# Isofocal width and dose of a three-beam grating

## Statement

A binary grating has clear spaces of width $m$ at pitch $p$. It is imaged with coherent axial light by a lens that passes the diffraction orders $0$ and $\pm1$ and blocks the others. Intensities are in units of the clear-field intensity, and $x=0$ is the centre of a space. Define

$$A=\frac{m}{p},\qquad B=\frac{1}{\pi}\sin\frac{\pi m}{p}.$$

Then, under the premises listed below:

1. At $x=\pm p/4$ the intensity is $A^2=(m/p)^2$ for every defocus.
2. The isofocal width of the printed space and the isofocal dose are
$$w_{\rm iso}=\frac p2,\qquad E_{\rm iso}=E_0\left(\frac pm\right)^2,$$
where $E_0$ is the clear-field dose at which the resist just clears. The width does not depend on the mask duty $m/p$; the dose does.
3. At this dose the print is a single cleared space of width $p/2$ per period as long as the defocus phase $\varphi$ of the first orders satisfies $\cos\varphi\ge B/A$. The range of defocus around focus in which this holds is $|z|\le z_c$, with
$$z_c=\frac{\lambda\,\arccos(B/A)}{2\pi\left[n_i-\sqrt{n_i^2-(\lambda/p)^2}\right]}.$$

Thus at the isofocal dose the intensity at $\pm p/4$ equals the threshold at every defocus, while the single printed space of width $p/2$ has a finite range around focus.

## Premises and conventions

- **Mask.** The mask is thin. Its amplitude transmittance is 1 in the spaces and 0 in the lines, with $0<m<p$. All lengths are at wafer scale.
- **Illumination.** One monochromatic plane wave of vacuum wavelength $\lambda$ falls along the optical axis. Its electric field is parallel to the lines, so the fields of all orders are parallel and add as scalars.
- **Lens.** The lens has no aberrations. It passes order $n$ if $|n|\lambda/p\le \mathrm{NA}$, with the same amplitude factor for each passed order, and blocks it otherwise. The pitch satisfies
$$\frac{\lambda}{p}\le \mathrm{NA}<\frac{2\lambda}{p}.$$
- **Image space.** The image is taken in a plane at distance $z$ from best focus, in a homogeneous, lossless immersion medium of index $n_i>\mathrm{NA}$, without reflections.
- **Resist.** A positive resist acts as a threshold detector. With $E$ the dose delivered in a clear field, it clears where $E\,I(x)>E_0$, that is, where $I(x)>\tau$ with $\tau=E_0/E$.

Time dependence is $e^{-i\omega t}$, and the abbreviation $u=2\pi x/p$ is used throughout.

## Proof

### Step 1: amplitudes of the orders

The transmittance has period $p$, so it is a Fourier series with coefficients

$$c_n=\frac1p\int_{-m/2}^{m/2}e^{-2\pi i n x/p}\,dx .$$

For $n=0$ the integrand is 1 and $c_0=m/p=A$. For $n=\pm1$ the sine part is odd and integrates to zero, which leaves

$$c_{\pm1}=\frac1p\int_{-m/2}^{m/2}\cos\frac{2\pi x}{p}\,dx=\frac1\pi\sin\frac{\pi m}{p}=B .$$

The two amplitudes can be ordered. Put $y=\pi m/p$, so that $0<y<\pi$. There $\sin y>0$. The function $y-\sin y$ vanishes at $y=0$ and has the derivative $1-\cos y$, which is positive for $0<y<\pi$; hence $\sin y<y$. Division by $\pi$ gives

$$0<B<A .$$

By the pitch condition the lens passes these three orders and no others. A clear field has $c_0=1$ and no other order, so its intensity is 1 in the units chosen.

### Step 2: the field out of focus

In the immersion medium each order is a plane wave $e^{i(2\pi n x/p+q_n z)}$. The Helmholtz equation with wavenumber $2\pi n_i/\lambda$ requires

$$q_n=2\pi\sqrt{\frac{n_i^2}{\lambda^2}-\frac{n^2}{p^2}} .$$

Since $\lambda/p\le\mathrm{NA}<n_i$, the roots for $n=0,\pm1$ are real. The orders $+1$ and $-1$ have the same $q_1$, because $n$ enters squared. Their phase relative to order 0 is $-\varphi$, with

$$\varphi(z)=(q_0-q_1)z=\frac{2\pi z}{\lambda}\left[n_i-\sqrt{n_i^2-\frac{\lambda^2}{p^2}}\,\right].$$

The common factor $e^{iq_0z}$ has modulus 1 and drops out of the intensity. The remaining field is

$$U=A+Be^{-i\varphi}\left(e^{iu}+e^{-iu}\right)=A+2Be^{-i\varphi}\cos u .$$

### Step 3: the intensity

Multiplication of $U$ by its complex conjugate gives

$$I(x,\varphi)=A^2+4AB\cos\varphi\cos u+4B^2\cos^2u .$$

The first term comes from order 0 alone. The second is the interference of order 0 with the first orders, and it is the one term that contains the defocus. The third comes from the first orders alone, which share a common defocus phase.

### Step 4: the point that ignores focus

At $x=\pm p/4$ one has $u=\pm\pi/2$ and $\cos u=0$. Both terms with $\cos u$ vanish, so

$$I(\pm p/4,\varphi)=A^2=\left(\frac mp\right)^2$$

for every $\varphi$, and therefore for every $z$. This proves part 1.

No other width is isofocal. Suppose that at a fixed dose a single cleared space, centred at $x=0$, keeps the width $w$ with $0<w<p$ over an interval of defocus. The intensity is continuous, so at the edge $x_e=w/2$ it equals $\tau$ throughout that interval. For two defocus phases $\varphi_1$ and $\varphi_2$ from the interval, subtraction gives

$$4AB\cos\frac{2\pi x_e}{p}\,(\cos\varphi_1-\cos\varphi_2)=0 .$$

Because $q_0>q_1$, the phase varies with $z$, and two phases with different cosines can be chosen. Since $AB>0$, it follows that $\cos(2\pi x_e/p)=0$. With $0<x_e<p/2$ this means $x_e=p/4$, hence $w=p/2$. The threshold must then be $\tau=A^2$.

### Step 5: the width that is printed

An intensity equal to the threshold at $\pm p/4$ does not yet show which parts of the period clear. At $\tau=A^2$ the intensity formula factors:

$$I-A^2=4B\cos u\,(A\cos\varphi+B\cos u).$$

Let $\cos\varphi\ge B/A$, which is positive.

- For $|x|<p/4$, $\cos u>0$. Both factors that contain $\cos u$ are positive, so $I>A^2$ and the resist clears.
- For $p/4<|x|\le p/2$, $-1\le\cos u<0$. The bracket is at least $A\cos\varphi-B\ge0$, while $\cos u$ is negative. Hence $I\le A^2$ and the resist stays.

The cleared part of the period is thus $|x|<p/4$, with width $p/2$.

If instead $0\le\cos\varphi<B/A$, the centre of the line at $x=p/2$ has

$$I-A^2=4B(B-A\cos\varphi)>0 ,$$

and a second cleared region appears there. The condition $\cos\varphi\ge B/A$ therefore bounds the range that contains focus. Starting from $\varphi=0$, it is first reached with equality at $|\varphi|=\arccos(B/A)$. Division by $q_0-q_1$ gives the stated $z_c$, which proves part 3.

The mask duty enters this range through $B/A=\sin y/y$ with $y=\pi m/p$. Its derivative is $(y\cos y-\sin y)/y^2$. The numerator vanishes at $y=0$ and has the derivative $-y\sin y<0$ on $0<y<\pi$, so it is negative there. The ratio $B/A$ falls as $m$ grows, and at fixed pitch a wider mask space gives a larger $z_c$.

### Step 6: the isofocal dose

The threshold condition $\tau=E_0/E=A^2$ gives

$$E_{\rm iso}=\frac{E_0}{A^2}=E_0\left(\frac pm\right)^2 .$$

Together with Steps 4 and 5 this proves part 2.

### Step 7: widths at other doses

Completing the square in the intensity turns the edge condition $I=\tau$ into

$$(2B\cos u+A\cos\varphi)^2=\tau-A^2\sin^2\varphi .$$

Take $E\le E_{\rm iso}$, so $\tau\ge A^2$, and stay within $|z|\le z_c$. The two solutions for $\cos u$ add up to $-A\cos\varphi/B\le-1$. The larger one,

$$C=\frac{-A\cos\varphi+\sqrt{\tau-A^2\sin^2\varphi}}{2B},$$

is not negative, because the root is at least $A\cos\varphi$. The smaller one is then at most $-1$ and adds no cleared interval. As long as $C<1$, the resist clears where $\cos u>C$, and the printed space has the width

$$w=\frac p\pi\arccos C .$$

At $\tau=A^2$ this gives $C=0$ and $w=p/2$ again. For $\tau>A^2$, $C$ is positive. Differentiation of the edge condition at fixed $\tau$ gives

$$\frac{dC}{d\cos\varphi}=-\frac{AC}{2BC+A\cos\varphi}<0 .$$

Moving away from focus within $|z|\le z_c$ lowers $\cos\varphi$, raises $C$ and narrows the space. A space printed below the isofocal dose therefore shrinks with defocus.

The width at the isofocal dose still responds to dose. The edge condition $I(x_e)=E_0/E$, differentiated with respect to $\ln E$ at fixed defocus, reads

$$\frac{\partial I}{\partial x}\,\frac{dx_e}{d\ln E}=-\frac{E_0}{E}.$$

At $x_e=p/4$ the slope is $-8\pi AB\cos\varphi/p$, and the right-hand side is $-A^2$. With $w=2x_e$,

$$S=\frac{dw}{d\ln E}=\frac{pA}{4\pi B\cos\varphi},\qquad |z|<z_c .$$

To first order, a small relative dose error $\delta$ changes the width by $S\delta$. This change grows with defocus as $1/\cos\varphi$, although the width at the isofocal dose itself stays constant.

## Numerical illustration

Consider a model ArF immersion exposure at NA 1.35, with a pitch of 180 nm and mask spaces of 80 nm. The vacuum wavelength is assumed to be 193 nm and the index of the immersion medium is assumed to be 1.44. The results below are those of this model.

**Orders.** The first order needs a numerical aperture of $\lambda/p$ = 1.07 and passes. The second needs 2.14 and is blocked. The pitch condition is met.

**Amplitudes.** $A$ = 0.444 and $B$ = 0.313, so $B/A$ = 0.705.

**Isofocal point.** The threshold is $A^2$ = 0.198 of the clear field. The dose is $E_{\rm iso}/E_0$ = 5.06, and the printed space is 90 nm wide, which exceeds the mask space by 10 nm.

**Range of defocus.** The limiting phase is $\arccos(B/A)$ = 0.788 rad, which gives $z_c$ = 50.6 nm on either side of focus.

The plot below shows the intensity from the centre of a space to the centre of a line, in focus and at defocus 40 nm and 70 nm, for the pitch of 180 nm, the mask spaces of 80 nm and the wavelength and index assumed above. All three curves cross at $x=p/4$, at the isofocal threshold $A^2$. At 70 nm, beyond $z_c$, the intensity at the centre of the line exceeds this threshold, so a second region clears there.

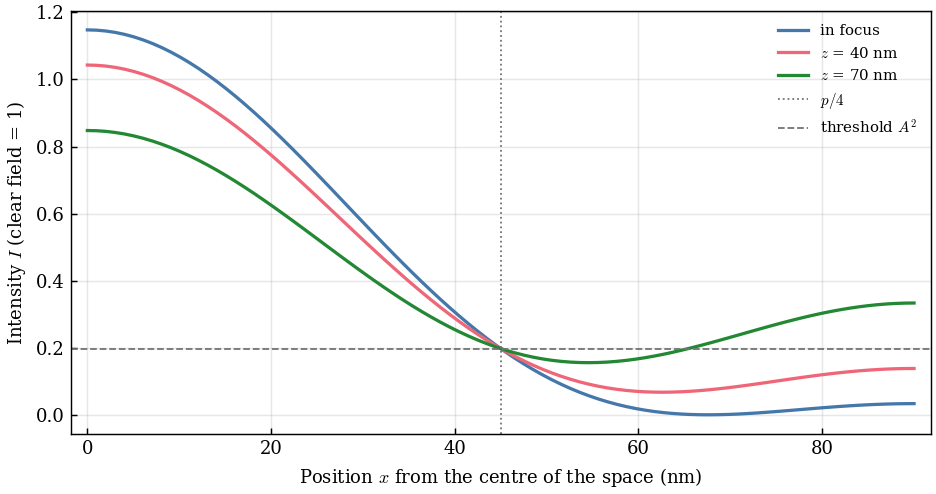

**Comparison with printing at mask size.** To print the mask width $m$ in focus, the edge $x=m/2$ must be at threshold:

$$\tau_m=\left(A+2B\cos\frac{\pi m}{p}\right)^2 .$$

This threshold is 0.306, and the dose is 3.27 times $E_0$, below the isofocal dose. At a defocus of 40 nm the phase is $\varphi$ = 0.623 rad, inside the range just found. The width formula of Step 7 then gives:

| Dose, in units of $E_0$ | Width in focus (nm) | Width at 40 nm defocus (nm) |
|---|---|---|
| 3.27 | 80.0 | 78.2 |
| 5.06 | 90.0 | 90.0 |

**Dose error.** At the isofocal dose, a dose error of 2 % changes the width, to first order, by 0.406 nm in focus and by 0.500 nm at 40 nm defocus.